CRITICAL ISLAND RADIUS FOR SECOND-LAYER NUCLEATION

1. Question and conventions

Islands one layer high grow on a flat terrace. Atoms also land on top of them. At what radius does an island acquire its own second-layer nucleus when a barrier at the edge holds the top adatoms back?

Lattice units: the area Ω of one adsorption site is the unit of area, √Ω the unit of length. Then

F = deposition rate per site (layers per unit time),
N = number of islands per site,
D = adatom diffusion coefficient, in sites per unit time,
R = island radius, in units of √Ω,
ρ = adatoms per site on top of the island.

Edge law: adatoms cross a unit length of edge downwards at the rate kρ, with ρ taken at the edge. The edge length is defined by

l = D/k. (1)

A strong barrier makes k small and l large.

2. Premises

P1. Islands are circular and equal, with constant density N from the start of growth. They remain separate: πR²N < 1.
P2. Nothing desorbs. Each island collects all atoms deposited in its own cell of 1/N sites. No atom climbs from the terrace to the island top.
P3. The critical nucleus is one atom: two adatoms that meet form a stable, immobile pair.
P4. The barrier is strong: R/l → 0.
P5. Deposition is slow: the mean number of adatoms on top of an island tends to zero, and R hardly changes while one adatom stays there.
P6. R ≫ 1, so that diffusion on the island may be treated as continuous.

The result is the leading order in these limits.

3. Residence time of one adatom

Before any nucleus exists, the steady density on top obeys

D (1/r) d/dr (r dρ/dr) = −F.

Integrating twice gives ρ = A + B ln r − Fr²/(4D). Finite density at r = 0 requires B = 0. At the edge the diffusion current equals the crossing current:

−D dρ/dr = (D/l) ρ at r = R.

The left side is FR/2, so ρ(R) = FRl/(2D). This fixes A:

ρ(r) = F(R² − r²)/(4D) + FRl/(2D). (2)

The mean number of adatoms on top is the integral over the disc:

n = ∫₀ᴿ 2πr ρ dr = πFR⁴/(8D) + πFR³l/(2D).

Atoms arrive on top at the rate

λ = πR²F. (3)

In a steady state, mean number = arrival rate × mean residence time (Little's law). Hence

τ = n/λ = Rl/(2D) + R²/(8D). (4)

The second term is R/(4l) times the first. By P4,

τ = Rl/(2D). (5)

The departure is also a process of constant rate. A decaying density mode has the form J₀(xr/R) exp(−Dx²t/R²), and the edge condition gives

x J₁(x) = (R/l) J₀(x).

For small R/l the lowest root follows from J₀ ≈ 1 and J₁ ≈ x/2, so x² = 2R/l. Its decay rate is Dx²/R² = 2D/(Rl) = 1/τ. In the same limit this mode becomes uniform over the disc, and the higher modes become orthogonal to a uniform density. An atom deposited at a random place therefore has a survival probability exp(−t/τ) on the island, to leading order.

4. Two adatoms on one island: do they meet?

Keep the island fixed and let l grow. With closed edges, two adatoms walk on a finite, connected set of sites. From every arrangement they can reach contact, so the mean time to contact, T_m, is finite. It does not depend on l.

Now open the edges slightly. The rate at which either atom is lost is, at each moment, at most a constant times 1/l, for fixed D. The probability of a loss before contact is at most this largest rate times T_m. It tends to zero as l → ∞. Under P4, two adatoms present together form a nucleus with probability tending to one.

A yardstick for the meeting time: pin one atom at the centre and let the other diffuse until it reaches a capture radius b. Its mean time T(r) obeys D∇²T = −1, with T(b) = 0 and dT/dr = 0 at r = R. The solution is

T(r) = R² ln(r/b)/(2D) − (r² − b²)/(4D). (6)

It is largest at r = R. Two free adatoms are lost at the combined rate 2/τ, so the number 2T(R)/τ compares meeting with loss. From (5) and (6),

2T(R)/τ = (2R/l) ln(R/b) − (R² − b²)/(Rl).

This also tends to zero with R/l at fixed R and b. The pinned arrangement supplies a scale, not a bound for two moving atoms.

5. Nucleation rate on one island

Follow an island without a nucleus. It has either no adatom (state 0) or one (state 1).

State 0 → state 1 at rate λ.
State 1 → state 0 at rate 1/τ.
State 1 → nucleus at rate λ, because the second arrival leads to contact.

Let m₀ and m₁ be the mean times to the nucleus from the two states, at fixed R. Conditioning on the next event gives

λm₀ − λm₁ = 1,
(λ + 1/τ)m₁ − m₀/τ = 1.

The first equation gives m₁ = m₀ − 1/λ. Insert this in the second:

λm₀ − 1 − 1/(λτ) = 1,
m₀ = (1 + 2λτ)/(λ²τ). (7)

By P5, λτ → 0. The nucleation rate ω = 1/m₀ becomes

ω = λ²τ. (8)

Reading: atoms arrive at rate λ, and each finds a predecessor with probability λτ. No factor 1/2 appears, because each nucleation event is counted once, at the arrival of the later atom.

With (3) and (5),

ω = (πR²F)² Rl/(2D) = π²F²lR⁵/(2D). (9)

6. Growth of the island

By P2, the atoms deposited in a cell of 1/N sites all join the island in it. Atoms in transit on top number λτ on average, which P5 lets us drop. The island area, counted in sites, grows as

d(πR²)/dt = F/N.

With R = 0 at t = 0 this gives πR²N = Ft. The island coverage equals the deposited amount θ = Ft. In differential form,

dt = (2πN/F) R dR. (10)

The atoms that land on top are included: they descend and attach at the edge. Counting the terrace atoms alone would give a different growth law and contradict P2.

7. Expected number of nuclei and critical radius

Let M(R) be the time integral of the nucleation rate up to radius R. It is the expected number of top-layer nuclei if each nucleation event is counted at the rate of a still empty top layer. From (9) and (10),

M(R) = ∫ ω dt
= ∫₀ᴿ [π²F²lR′⁵/(2D)] (2πN/F) R′ dR′
= (π³FNl/D) ∫₀ᴿ R′⁶ dR′
= π³FNlR⁷/(7D). (11)

The seventh power has a plain origin: four powers of R from two arrivals, one from the residence time, one from the growth law, and one from the integration.

Setting M(R_c) = 1 gives

R_c = [7D/(π³FNl)]^(1/7). (12)

In ordinary units, let R_c and l be lengths, D an area per time, N_A the islands per area, and F still the layers per time. Replace R_c by R_c/√Ω, l by l/√Ω, D by D/Ω, and N by N_AΩ. Then

R_c⁷ = 7DΩ²/(π³FN_Al).

Both sides have the dimension length⁷.

The start of growth has little weight. Since M ∝ R⁷, the stage below R_c/2 contributes (1/2)⁷ of M(R_c).

8. What the criterion M = 1 means

For an island that has no nucleus yet, the probability of acquiring one in dt is ω dt. The fraction P₀ of islands without a nucleus obeys dP₀/dt = −ωP₀. Hence

P₀(R) = exp[−M(R)] = exp[−(R/R_c)⁷]. (13)

At R = R_c a fraction 1/e of the islands still has an empty top. The fraction with a second layer is

f = 1 − exp[−(R/R_c)⁷].

One reading of f at known R therefore gives

R_c = R / [ln(1/(1 − f))]^(1/7). (14)

The mean radius at first nucleation is ∫₀^∞ P₀ dR = Γ(8/7) R_c = 0.935 R_c, when (13) is continued to all R.

R/R_c runs along the horizontal axis, and the curve shows the fraction f of islands with a second layer; in this scaled form no other parameter has to be fixed. The fraction rises from 0.0078 at R = R_c/2 to 0.632 at R_c and 0.992 at 5R_c/4, so the second layer appears within a narrow range of radii around R_c. The vertical lines mark the mean radius at first nucleation and, slightly above it, the critical radius.

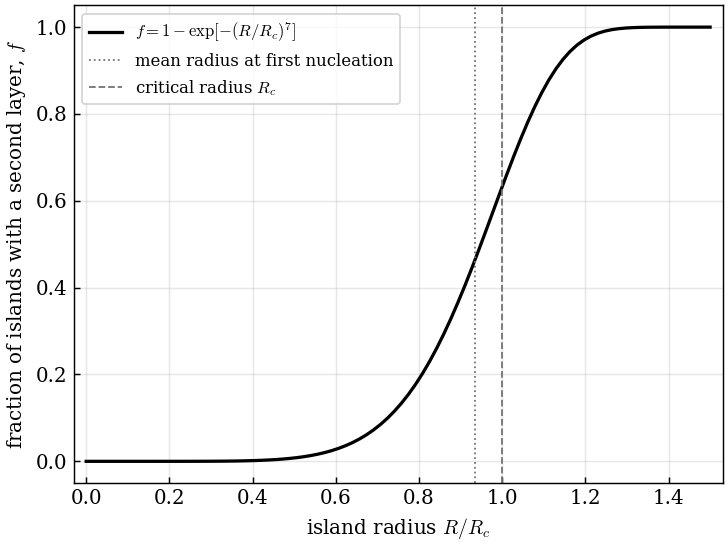

9. From critical radius to edge barrier

Solve (12) for l:

l = 7D/(π³FNR_c⁷). (15)

Next relate l to hopping rates on a (111) face of an fcc crystal. The adsorption sites used here form a triangular lattice with spacing a, so Ω = (√3/2)a². Let h be the hopping rate to each of the six neighbours.

Diffusion: the coefficient along one axis is half the sum of rate × squared displacement along that axis. The six values of cos² add to 3, so

D = (1/2)ha² × 3 = (3/2)ha².

In lattice units, D/Ω = √3 h.

Edge: take a straight close-packed edge, and use its crossing rate per unit length for the circle. There is one edge site per length a. Each has two outward hops, each of rate h′. The number of adatoms per edge site is Ω times the density per area. Thus, in ordinary units,

k = 2h′Ω/a = √3 a h′,
l = D/k = (√3/2) a h/h′.

Division by √Ω gives, in lattice units,

l = (√3/2)^(1/2) h/h′. (16)

Let both hops have the same prefactor ν, with

h = ν exp[−E_d/(k_BT)],
h′ = ν exp[−(E_d + ΔE)/(k_BT)].

ΔE is the additional edge barrier. Then (16) gives

ΔE = k_BT ln[l (2/√3)^(1/2)]. (17)

Two consequences follow.

(a) Error of the radius. At fixed D, F, N and T, (15) gives dl/l = −7 dR_c/R_c. With (17),

dΔE = −7k_BT dR_c/R_c.

(b) What the radius determines. Formula (12) contains D and l as the ratio D/l = k alone. In lattice units k = (2√3)^(1/2) h′. Therefore

E_d + ΔE = k_BT ln[7(2√3)^(1/2)ν/(π³FNR_c⁷)]. (18)

At given ν the critical radius fixes the full barrier for descent. An independent value of E_d is needed to split off ΔE. Raising the adopted E_d by some amount lowers the extracted ΔE by the same amount.

10. Numerical illustration: model of Pt on Pt(111)

The task is to extract the edge barrier from one count of islands with a second layer. The growth data are exercise data, and the hopping parameters are assumed. The result belongs to this model and is not a measured barrier of Pt.

Exercise data:
T = 300 K
F = 0.01 layers per second
N = 10⁻⁴ islands per site
deposited amount θ = 0.2 layers
fraction of islands with a second-layer nucleus f = 0.5

Assumed parameters:
terrace diffusion barrier E_d = 0.25 eV
common prefactor ν = 10¹³ s⁻¹
capture radius for the yardstick b = 1 lattice unit

Step 1, radius at the reading. From πR²N = θ,
R = 25.2 lattice units.

Step 2, critical radius. From (14),
R_c = 26.6 lattice units.
The island coverage at this radius would be πR_c²N = 0.222, below one as P1 requires.

Step 3, diffusion.
h = 6.31 × 10⁸ s⁻¹,
D = √3 h = 1.09 × 10⁹ sites per second.

Step 4, edge length. From (15),
l = 2.63 × 10⁴ lattice units.

Step 5, edge barrier. From (17),
ΔE = 0.265 eV.
The full descent barrier is E_d + ΔE = 0.515 eV, also obtained directly from (18).

Step 6, premises at R = R_c.
Strong barrier: R_c/l = 0.0010.
Rare adatoms: λτ = 0.0071.
Meeting before loss, pinned yardstick: 2T(R_c)/τ = 0.0056.
Relative change of R during τ: Fτ/(2πNR_c²) = 7.2 × 10⁻⁶.
All four are below one hundredth.

Step 7, check of the integral. Keep the factor 1/(1 + 2λτ) from (7) and both terms of (4), and integrate up to the same R_c. The expected number is then M = 0.990, within two percent of the value one set by the criterion.

Step 8, error of the barrier. An R_c larger by one percent lowers ΔE by 7k_BT/100 = 1.81 meV, to first order.

For this model the reading gives an additional edge barrier of 0.26 eV.